Dear colleague,

A uniform distributed amplifier whose losses are the gate resistance $R_i$ and the drain conductance $1/R_{ds}$ of its transistors has, at the frequency $f$, a matched gain
\begin{equation}\label{eq:bound}
A(f)\le\frac{2}{e}\,\frac{f_{\max}}{f},\qquad
f_{\max}=\frac{f_T}{2}\sqrt{\frac{R_{ds}}{R_i}},
\end{equation}
for any number $N$ of sections and any pair of line impedances. Here $f_T$ is the frequency of unit short-circuit current gain of one transistor, $e$ is the base of natural logarithms, and $A$ is the square root of the transducer power gain. For low-loss lines well below cutoff, $A$ is the voltage gain referred to equal impedances at input and output. In that limit the bound is reached when the two lines have equal phase delays and each attenuates by one neper over its length. I derive these statements for you from the circuit equations.

\paragraph{Conventions and premises.}
All signals are small and sinusoidal, with angular frequency $\omega=2\pi f$ and time factor $e^{j\omega t}$. Phasors are peak values, so a voltage $V$ across an admittance $Y$ delivers the mean power $\frac12|V|^2\,\mathrm{Re}\,Y$. The subscripts $g$ and $d$ mark the gate line and the drain line, and a line formula without a subscript holds for either. Attenuations are in nepers, phases are in radians, and the gain in decibels is $20\log_{10}A$. There are four premises.

(P1) The $N$ transistors are identical and have grounded sources. Between gate and source each has the resistance $R_i$ in series with the capacitance $C_{gs}$. Between drain and source it has the resistance $R_{ds}$, the capacitance $C_{ds}$ and a current source in parallel. This source draws the current $g_mV_c$ from the drain, where $V_c$ is the voltage across $C_{gs}$. All five parameters are positive and independent of frequency, and there is no feedback from drain to gate.

(P2) Each line is a chain of $N$ identical symmetric T sections, numbered $k=1,\dots,N$ from the near end to the far end. A section consists of a lossless series inductance $L/2$, a shunt branch, and a second series inductance $L/2$. In the gate line the shunt branch of section $k$ is the input of transistor $k$, with capacitance $C_g=C_{gs}$. In the drain line it is the output of the same transistor together with any added lossless capacitance, which brings the total to $C_d\ge C_{ds}$. The transistors are the sole coupling between the lines.

(P3) All four line ends are terminated in the image impedance of their line at the frequency $f$, which I construct below; this is what I mean by matched. The termination at the near end of the gate line is the internal impedance of the generator, whose open-circuit voltage is $V_s$. The termination at the far end of the drain line is the load.

(P4) The shunt branches have low loss and the frequency is well below the cutoff $f_c$ of each line:
\begin{equation}\label{eq:small}
\delta_g=\omega R_iC_{gs}\ll1,\qquad
\delta_d=\frac{1}{\omega R_{ds}C_d}\ll1,\qquad
\epsilon=\omega\sqrt{LC}=\frac{2f}{f_c}\ll1 .
\end{equation}
In the last condition $f_c=1/(\pi\sqrt{LC})$, and $C$ stands for $C_g$ or $C_d$. I first solve the circuit with (P1) to (P3) and bring in (P4) afterwards.

\paragraph{One transistor.}
The gate current is $j\omega C_{gs}V_c$, and the current through a short-circuited output has the magnitude $g_m|V_c|$. Their ratio has the magnitude $g_m/(\omega C_{gs})=f_T/f$, with $f_T=g_m/(2\pi C_{gs})$. The power absorbed at the input is the power dissipated in $R_i$, namely $\frac12\omega^2C_{gs}^2R_i|V_c|^2$. The output delivers its greatest power to a conjugate load, which cancels the susceptance of $C_{ds}$ and takes half of the source current, so the available output power is $\frac18g_m^2R_{ds}|V_c|^2$. The quotient of the two powers is the maximum available gain,
\begin{equation}\label{eq:mag}
G_{\max}=\frac{g_m^2R_{ds}}{4\omega^2C_{gs}^2R_i}
=\left(\frac{f_{\max}}{f}\right)^2 .
\end{equation}
It equals one at the frequency $f_{\max}$ defined in Eq.~\eqref{eq:bound}.

\paragraph{One section of line.}
By (P1) and (P2) the shunt admittances are
\begin{equation}\label{eq:Y}
Y_g=\frac{j\omega C_{gs}}{1+j\delta_g},\qquad
Y_d=\frac{1}{R_{ds}}+j\omega C_d=j\omega C_d\,(1-j\delta_d),
\end{equation}
and their real parts are
\begin{equation}\label{eq:G}
G_g=\frac{\omega^2C_{gs}^2R_i}{1+\delta_g^2},\qquad
G_d=\frac{1}{R_{ds}} .
\end{equation}
Write $X=\omega L$. The chain matrix $M$ gives the voltage and current entering a section in terms of the voltage and current leaving it. It is the product of the matrices of the three elements:
\begin{equation}\label{eq:chain}
M=\begin{pmatrix}1&jX/2\\0&1\end{pmatrix}
\begin{pmatrix}1&0\\Y&1\end{pmatrix}
\begin{pmatrix}1&jX/2\\0&1\end{pmatrix}
=\begin{pmatrix}1+jXY/2&jX(1+jXY/4)\\Y&1+jXY/2\end{pmatrix}.
\end{equation}
Define the propagation constant per section, $\gamma=a+jb$, and an impedance $Z$ by
\begin{equation}\label{eq:gamma}
\cosh\gamma=1+\frac{jXY}{2},\qquad
Z=\frac{jX}{2}\coth\frac{\gamma}{2}.
\end{equation}
The imaginary part of the first equation is
\begin{equation}\label{eq:imag}
\sinh a\,\sin b=\frac{XG}{2}.
\end{equation}
The right side is positive, and $\gamma$ is fixed by Eq.~\eqref{eq:gamma} up to its sign and a multiple of $2\pi j$. We can therefore choose the root with $a>0$ and $0<b<\pi$.

The first of Eqs.~\eqref{eq:gamma} is equivalent to $jXY=4\sinh^2(\gamma/2)$, and the second to $jX=2Z\tanh(\gamma/2)$. Dividing one by the other gives $Y=\sinh\gamma/Z$. The upper right element of $M$ is $jX\cosh^2(\gamma/2)=Z\sinh\gamma$. Hence
\begin{equation}\label{eq:M}
M=\begin{pmatrix}\cosh\gamma&Z\sinh\gamma\\ \sinh\gamma/Z&\cosh\gamma\end{pmatrix}.
\end{equation}
If you load the section with $Z$, the output current is the output voltage divided by $Z$, and Eq.~\eqref{eq:M} makes both input quantities $e^{\gamma}$ times the output quantities. The input impedance is then $Z$ again, so $Z$ is the image impedance. By induction, a chain of any length that ends in $Z$ presents the impedance $Z$, and the voltage changes by the factor $e^{-\gamma}$ in each section. Since the section is symmetric, the same is true in the opposite direction.

To compute powers we need the real part of $Z$. Put $\kappa=\cosh(\gamma/2)$. The addition theorems give
\begin{equation}
|\kappa|^2=\frac{\cosh a+\cos b}{2},\qquad
\tanh\frac{\gamma}{2}=\frac{\sinh a+j\sin b}{2|\kappa|^2},
\end{equation}
and the second of Eqs.~\eqref{eq:gamma} becomes
\begin{equation}\label{eq:invZ}
\frac1Z=\frac{\sin b-j\sinh a}{X|\kappa|^2}.
\end{equation}
The phase angle $\theta$ of $Z$ thus satisfies
\begin{equation}\label{eq:theta}
\tan\theta=\frac{\sinh a}{\sin b},\qquad
\cos^2\theta=\frac{\sin^2b}{\sin^2b+\sinh^2a}.
\end{equation}
Eliminating $\sin b/X$ from Eq.~\eqref{eq:invZ} with Eq.~\eqref{eq:imag} gives $\mathrm{Re}(1/Z)=G/(2|\kappa|^2\sinh a)$. Because $\mathrm{Re}\,Z\;\mathrm{Re}(1/Z)=\cos^2\theta$, it follows that
\begin{equation}\label{eq:ReZ}
\mathrm{Re}\,Z=\frac{2|\kappa|^2\sinh a\,\cos^2\theta}{G}.
\end{equation}
This is positive, so the terminations of (P3) are passive. Equation~\eqref{eq:ReZ} ties the resistance of a line to its attenuation through the shunt conductance $G$, which the transistor fixes.

\paragraph{The wave on the gate line.}
Without feedback the gate line is a passive chain that is unaffected by the drain voltages. It presents the impedance $Z_g$ to a generator of impedance $Z_g$, so its input voltage is $V_{\mathrm{in}}=V_s/2$. The voltage at the entrance of section $k$ is $V_{\mathrm{in}}e^{-(k-1)\gamma_g}$, and the current there is this voltage divided by $Z_g$. The drop across the first half inductance leaves at the shunt node the fraction
\begin{equation}
1-\frac{jX_g}{2Z_g}=1-\tanh\frac{\gamma_g}{2}=\frac{e^{-\gamma_g/2}}{\kappa_g}
\end{equation}
of the entrance voltage. The divider formed by $R_i$ and $C_{gs}$ passes the fraction $1/(1+j\delta_g)$ of the node voltage to the capacitance. Transistor $k$ therefore draws from the drain line the current
\begin{equation}\label{eq:J}
J_k=\frac{g_mV_{\mathrm{in}}}{(1+j\delta_g)\,\kappa_g}\;e^{-(k-1/2)\gamma_g}.
\end{equation}

\paragraph{The waves on the drain line.}
The currents $J_k$ are set by the gate line, so they act on the drain line as independent sources and the superposition theorem applies. Keep source $k$ and set the others to zero. From its node you see the shunt admittance $Y_d$ and two equal paths, one toward each end. Each path is a half inductance followed by a matched chain, or by the termination itself, and has the impedance
\begin{equation}\label{eq:path}
\frac{jX_d}{2}+Z_d=Z_d\left(1+\tanh\frac{\gamma_d}{2}\right)
=\frac{Z_d\,e^{\gamma_d/2}}{\kappa_d}.
\end{equation}
With $Y_d=2\kappa_d\sinh(\gamma_d/2)/Z_d$, the total admittance at the node is
\begin{equation}
\frac{2\kappa_d}{Z_d}\left(\sinh\frac{\gamma_d}{2}+e^{-\gamma_d/2}\right)
=\frac{2\kappa_d^2}{Z_d}.
\end{equation}
The node voltage is consequently $-J_kZ_d/(2\kappa_d^2)$, the minus sign expressing that the current is drawn out of the node. The wave that travels toward the near end is absorbed in the termination there. In the other direction, Eq.~\eqref{eq:path} shows that the fraction $\kappa_de^{-\gamma_d/2}$ of the node voltage appears at the exit of section $k$. The remaining $N-k$ sections multiply it by $e^{-(N-k)\gamma_d}$. Source $k$ thus contributes to the load voltage the amount
\begin{equation}
-\frac{J_kZ_d}{2\kappa_d}\;e^{-(N-k+1/2)\gamma_d}.
\end{equation}
Inserting Eq.~\eqref{eq:J} and adding the $N$ contributions gives
\begin{equation}\label{eq:volt}
\frac{V_{\mathrm{out}}}{V_{\mathrm{in}}}
=-\frac{g_mZ_d\,S}{2(1+j\delta_g)\,\kappa_g\kappa_d},\qquad
S=\sum_{k=1}^{N}e^{-(k-1/2)\gamma_g-(N-k+1/2)\gamma_d}.
\end{equation}
Successive terms of $S$ have the ratio $e^{\gamma_d-\gamma_g}$. Summing the geometric series, we find
\begin{equation}\label{eq:S}
S=\frac{e^{-N\gamma_g}-e^{-N\gamma_d}}{2\sinh[(\gamma_d-\gamma_g)/2]},
\end{equation}
which takes the value $Ne^{-N\gamma}$ when both propagation constants equal $\gamma$.

\paragraph{The gain.}
The available power of the generator is $|V_s|^2/(8\,\mathrm{Re}\,Z_g)=|V_{\mathrm{in}}|^2/(2\,\mathrm{Re}\,Z_g)$. The load receives $|V_{\mathrm{out}}|^2\,\mathrm{Re}\,Z_d/(2|Z_d|^2)$. The transducer gain is the second power divided by the first:
\begin{equation}\label{eq:Adef}
A^2=\left|\frac{V_{\mathrm{out}}}{V_{\mathrm{in}}}\right|^2
\frac{\mathrm{Re}\,Z_g\;\mathrm{Re}\,Z_d}{|Z_d|^2}
=\frac{g_m^2\,\mathrm{Re}\,Z_g\;\mathrm{Re}\,Z_d\,|S|^2}
{4(1+\delta_g^2)\,|\kappa_g|^2|\kappa_d|^2}.
\end{equation}
Now use Eq.~\eqref{eq:ReZ} for each line. The factors $|\kappa|^2$ and the factor 4 cancel, and the transistor parameters collect into the combination
\begin{equation}
\frac{g_m^2}{(1+\delta_g^2)\,G_gG_d}
=\frac{g_m^2R_{ds}}{\omega^2C_{gs}^2R_i}
=4\left(\frac{f_{\max}}{f}\right)^2,
\end{equation}
where I used Eqs.~\eqref{eq:G} and \eqref{eq:mag}. Taking the square root gives
\begin{equation}\label{eq:full}
A=2\,\frac{f_{\max}}{f}\,\cos\theta_g\cos\theta_d\,
\sqrt{\sinh a_g\,\sinh a_d}\;|S| .
\end{equation}
Apart from the prefactor $f_{\max}/f$, the gain is a function of $N$ and the two propagation constants.

\paragraph{Low loss, well below cutoff.}
I now apply (P4). From Eq.~\eqref{eq:Y},
\begin{equation}\label{eq:XY}
jX_gY_g=-\frac{\epsilon_g^2}{1+j\delta_g},\qquad
jX_dY_d=-\epsilon_d^2\,(1-j\delta_d).
\end{equation}
To first order in $\delta$ both have the form $-\epsilon^2(1-j\delta)$. For small $\epsilon$ the relation $jXY=4\sinh^2(\gamma/2)$ reduces to $\gamma^2=jXY$, whose root with positive real part is $\gamma=j\epsilon(1-j\delta/2)$. To leading order, therefore, $b=\epsilon$ and $a=\epsilon\delta/2$, so that $a\ll b\ll1$. Equation~\eqref{eq:theta} gives $\theta=\delta/2$, and the image impedance tends to $jX/\gamma$, that is, to the resistance $Z_0=\sqrt{L/C}$. Since $\epsilon=\omega CZ_0$, the attenuations and phases per section are
\begin{equation}\label{eq:att}
a_g=\frac12\,\omega^2C_{gs}^2R_iZ_{0g},\qquad
a_d=\frac{Z_{0d}}{2R_{ds}},\qquad
b_g=\omega C_{gs}Z_{0g},\qquad
b_d=\omega C_dZ_{0d}.
\end{equation}
In Eq.~\eqref{eq:full} the cosines tend to one and $\sinh a/a$ tends to one, so the ratio of $A$ to
\begin{equation}\label{eq:A0}
A_0=2\,\frac{f_{\max}}{f}\,\sqrt{a_ga_d}\;|S|
\end{equation}
tends to one. With Eq.~\eqref{eq:att} you can also write this as $A_0=\frac12g_m\sqrt{Z_{0g}Z_{0d}}\,|S|$. Raising a line impedance raises the factor in front of $|S|$, but it raises the attenuation of that line in proportion to the impedance, and the attenuation enters $S$ exponentially. Choosing the two line impedances is the same as choosing $a_g$ and $a_d$, so it remains to bound $\sqrt{a_ga_d}\,|S|$ over all positive attenuations, all phases and all $N$.

\paragraph{The bound.}
Let $x=Na_g$ and $y=Na_d$ be the total attenuations of the two lines, and define
\begin{equation}
w(z)=xz+y(1-z),\qquad z_k=\frac{k-1/2}{N}.
\end{equation}
The number $w(z_k)$ is the attenuation along the path that runs on the gate line as far as transistor $k$ and on the drain line from there to the load. The proof consists of four inequalities.

First, term $k$ of $S$ has the modulus $e^{-w(z_k)}$, and the triangle inequality gives
\begin{equation}\label{eq:one}
|S|\le\sum_{k=1}^{N}e^{-w(z_k)}.
\end{equation}
Successive terms differ in phase by $b_d-b_g$, which lies between $-\pi$ and $\pi$. For $N\ge2$, equality therefore holds if and only if $b_g=b_d$.

Second, the points $z_k$ are the midpoints of $N$ intervals of width $1/N$ that fill the range from 0 to 1. Since $w$ is linear in $z$, direct integration shows that the mean of $e^{-w}$ over interval $k$ is $e^{-w(z_k)}\sinh\eta/\eta$, with $\eta=(a_d-a_g)/2$. The power series $\sinh\eta/\eta=1+\eta^2/6+\dots$ has no negative term, so this factor is at least one. Adding the intervals, we obtain
\begin{equation}\label{eq:two}
\sum_{k=1}^{N}e^{-w(z_k)}=\frac{\eta}{\sinh\eta}\,N\int_0^1e^{-w(z)}\,dz
\le N\int_0^1e^{-w(z)}\,dz,
\end{equation}
with equality if and only if $a_g=a_d$. As $N\sqrt{a_ga_d}=\sqrt{xy}$, the first two steps yield
\begin{equation}\label{eq:integral}
A_0\le2\,\frac{f_{\max}}{f}\,\sqrt{xy}\int_0^1e^{-w(z)}\,dz .
\end{equation}
The number of sections now enters through the total attenuations alone.

Third, the function $we^{-w}$ has the derivative $(1-w)e^{-w}$, which is positive below $w=1$ and negative above it. Its greatest value is thus $1/e$, and $e^{-w}\le1/(ew)$ for every positive $w$. Applying this under the integral gives
\begin{equation}\label{eq:three}
\int_0^1e^{-w(z)}\,dz\le\frac1e\int_0^1\frac{dz}{xz+y(1-z)}
=\frac1e\,\frac{\ln(y/x)}{y-x},
\end{equation}
where the last quotient is read as $1/x$ if $y=x$. Equality requires $w=1$ along the whole line, which means $x=y=1$.

Fourth, measure the imbalance of the attenuations by $t=\frac12\ln(a_d/a_g)$. Then $\ln(y/x)=2t$ and $(y-x)/\sqrt{xy}=2\sinh t$. Equations~\eqref{eq:integral} and \eqref{eq:three} combine to
\begin{equation}\label{eq:four}
A_0\le\frac2e\,\frac{f_{\max}}{f}\,\frac{t}{\sinh t}
\le\frac2e\,\frac{f_{\max}}{f},
\end{equation}
the last step following again from the series of the hyperbolic sine. This proves Eq.~\eqref{eq:bound} in the limit (P4). The middle expression gives you a sharper ceiling for unequal lines: for attenuations in the ratio 4 to 1, either way round, it is lower by the factor 0.924.

The bound also covers the gain \eqref{eq:full} at finite loss. The expression for $\cos^2\theta$ in Eq.~\eqref{eq:theta} increases with $\sin^2b$, so it is at most $1/(1+\sinh^2a)=1/\cosh^2a$. For each line, then,
\begin{equation}\label{eq:finite}
\cos^2\theta\,\sinh a\le\frac{\tanh a}{\cosh a}<a .
\end{equation}
Hence $A<A_0$ when both are evaluated with the propagation constants of Eq.~\eqref{eq:gamma}. The four inequalities made no use of the smallness of $a$ or $b$, so Eq.~\eqref{eq:bound} follows from (P1) to (P3). Premise (P4) makes the matched terminations resistive and lets $A$ approach $A_0$.

\paragraph{The design that reaches the bound.}
All four inequalities become equalities when
\begin{equation}\label{eq:opt}
b_g=b_d,\qquad a_g=a_d=\frac1N .
\end{equation}
Indeed, for equal propagation constants Eqs.~\eqref{eq:S} and \eqref{eq:A0} give $A_0=2(f_{\max}/f)\,Na\,e^{-Na}$, which is $(2/e)f_{\max}/f$ at $Na=1$. Every path from input to output is then attenuated by one neper, and all paths arrive in phase. Solving Eq.~\eqref{eq:att} for these conditions gives you the element values at the design frequency:
\begin{equation}\label{eq:design}
Z_{0g}=\frac{2}{N\omega^2C_{gs}^2R_i},\qquad
Z_{0d}=\frac{2R_{ds}}{N},\qquad
C_d=\frac{1}{\omega^2C_{gs}R_iR_{ds}},
\end{equation}
with $L=CZ_0^2$ on each line. Premise (P2) requires that this $C_d$ be at least $C_{ds}$.

For these values both lines have the same loss parameter $\delta=\omega R_iC_{gs}$ and the same $\epsilon=2/(N\delta)$. Premise (P4) is therefore met when $\delta\ll1$ and $N\gg2/\delta$. Since $N$ is large, we must check that the terms dropped from Eq.~\eqref{eq:att} do not accumulate into a finite mismatch along the lines. The two expressions in Eq.~\eqref{eq:XY} now differ by the factor $1+\delta^2$, so $\gamma_d-\gamma_g$ is of order $\epsilon\delta^2$, and $N(\gamma_d-\gamma_g)$ is of order $\delta$. The mismatch vanishes with $\delta$, while $Na$ tends to one. The gain \eqref{eq:full} of this design thus tends to the bound as $\delta\to0$ and $N\delta\to\infty$, and the constant $2/e$ cannot be replaced by a smaller one.

\paragraph{The voltage ratio you measure.}
Under (P4) the image impedances are real, and Eq.~\eqref{eq:Adef} becomes
\begin{equation}\label{eq:ratio}
\left|\frac{V_{\mathrm{out}}}{V_{\mathrm{in}}}\right|
=A\,\sqrt{\frac{Z_{0d}}{Z_{0g}}}.
\end{equation}
For equal line impedances the voltage ratio is $A$ itself and obeys Eq.~\eqref{eq:bound} as it stands. For unequal impedances, $A$ is the voltage ratio you obtain after an ideal transformer has brought the output to the impedance level of the input. The untransformed ratio contains the extra square root. In the design \eqref{eq:design} we have $Z_{0d}/Z_{0g}=\omega^2C_{gs}^2R_iR_{ds}$, and so
\begin{equation}\label{eq:Vopt}
\left|\frac{V_{\mathrm{out}}}{V_{\mathrm{in}}}\right|
=\frac2e\,\frac{f_{\max}}{f}\,\omega C_{gs}\sqrt{R_iR_{ds}}
=\frac{g_mR_{ds}}{e}.
\end{equation}
This exceeds $(2/e)f_{\max}/f$ whenever $Z_{0d}>Z_{0g}$. You must therefore divide a measured voltage ratio by $\sqrt{Z_{0d}/Z_{0g}}$ before comparing it with the bound.

\paragraph{Three consequences.}
Suppose first that the lines are given, with $b_g=b_d$, and that you are free to choose $N$. By Eq.~\eqref{eq:S} the gain is proportional to $|e^{-Na_g}-e^{-Na_d}|$. Treated as a function of continuous $N$, this vanishes at zero and at infinity and has one stationary point, where $a_ge^{-Na_g}=a_de^{-Na_d}$. The maximum thus lies at
\begin{equation}\label{eq:Nstar}
N_*=\frac{\ln(a_d/a_g)}{a_d-a_g},
\end{equation}
which tends to $1/a$ for equal attenuations. The best whole number of sections is one of the neighbours of $N_*$, and sections added beyond it lower the gain.

Second, the bound limits the product of gain and bandwidth. If you require $A\ge A_{\min}$ throughout a band whose upper edge is $f_B$, and the amplifier is matched at that edge, then Eq.~\eqref{eq:bound} evaluated there gives
\begin{equation}\label{eq:gbw}
A_{\min}\,f_B\le\frac2e\,f_{\max}=0.736\,f_{\max}.
\end{equation}
A given amplifier does not follow the bound over a band. By Eq.~\eqref{eq:att}, $a_g$ grows as $f^2$ while $a_d$ is constant, so within (P4) the two are equal at a single frequency. 

Third, the greatest power gain is $A^2=(4/e^2)\,G_{\max}$, which is the fraction 0.541 of the maximum available gain of one transistor, or 2.67 dB below it. This fraction splits into two factors. In the optimum design the power on the gate line decays by $e^{-2}$, so the fraction $1-e^{-2}=0.865$ of the generator's available power is absorbed in the transistors, and the rest in the gate termination. By Eq.~\eqref{eq:mag} each transistor makes available $G_{\max}$ times the power it absorbs. Of the sum of these available powers the load then receives the fraction $(4/e^2)/(1-e^{-2})=4/(e^2-1)=0.626$.

\paragraph{Numerical illustration.}
Take an InP high-electron-mobility transistor with $f_{\max}=800$ GHz, represented by the circuit of (P1), and evaluate the amplifier at $f=150$ GHz. One conjugately matched transistor has $\sqrt{G_{\max}}=f_{\max}/f=5.33$, or 14.5 dB. The bound for the distributed amplifier is
\begin{equation}\label{eq:number}
A\le\frac2e\,\frac{f_{\max}}{f}=3.92,
\end{equation}
or 11.9 dB. This figure needs no transistor parameter other than $f_{\max}$.

To give you element values I assume a model transistor with $f_T=400$ GHz, $g_m=20$ mS, $R_i=25\ \Omega$ and $C_{ds}=3$ fF; the numbers that follow belong to this model. The definitions of $f_T$ and $f_{\max}$ give $C_{gs}=7.96$ fF and $R_{ds}=4R_i(f_{\max}/f_T)^2=400\ \Omega$. For $N=30$ sections, Eq.~\eqref{eq:design} yields $Z_{0g}=47.4\ \Omega$, $Z_{0d}=26.7\ \Omega$ and $C_d=14.1$ fF. This exceeds $C_{ds}$, and you add 11.1 fF at each drain. The inductances per section are $L_g=17.9$ pH and $L_d=10.1$ pH. Both lines have $f_c=844$ GHz, $\epsilon=0.356$ and $\delta=0.188$, and the design attenuation is 0.0333 neper per section. Equation~\eqref{eq:Vopt} gives an untransformed voltage ratio of 2.94, which is below the figure in Eq.~\eqref{eq:number} because the drain line has the lower impedance.

With these same elements, Eq.~\eqref{eq:gamma} gives the propagation constants without the expansion (P4):
\begin{equation}
\gamma_g=0.0331+0.353\,j,\qquad
\gamma_d=0.0337+0.359\,j .
\end{equation}
Equations~\eqref{eq:theta} and \eqref{eq:S} then give $\cos\theta_g\cos\theta_d=0.991$ and $|S|=11.0$. From Eq.~\eqref{eq:full}, the matched model amplifier has at 150 GHz the gain $A=3.88$, or 11.8 dB, which lies 1.0 percent in amplitude below the bound of 3.92.

How close does this amplifier stay to the bound away from its design frequency? The plot shows the gain \eqref{eq:full} against frequency, with the $N=30$ sections held at the element values above and the terminations matched at each frequency, together with the bound and the gain $f_{\max}/f$ of one conjugately matched transistor. You see that the amplifier almost touches the bound near 150 GHz, where both lines attenuate by about one neper, and falls away from it on either side, although the gain itself is higher at the lower frequencies.

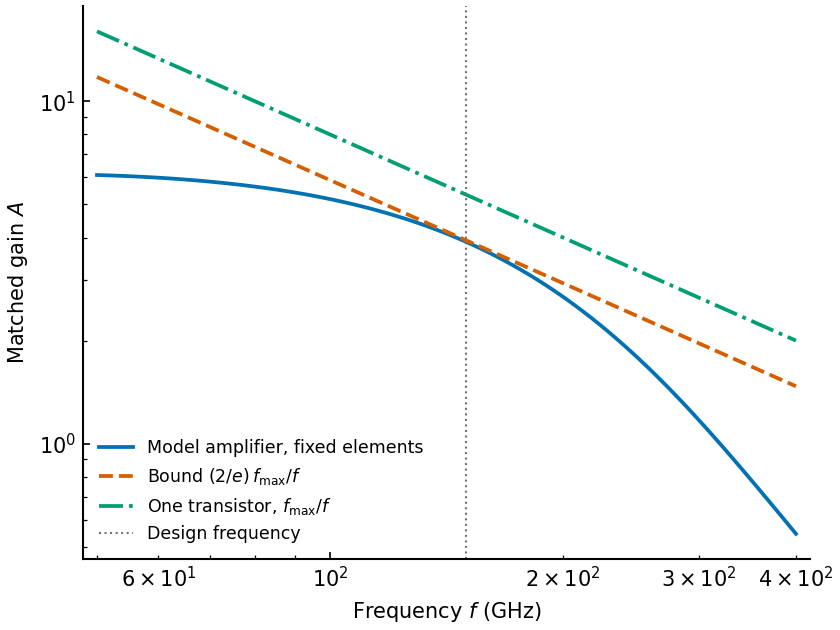

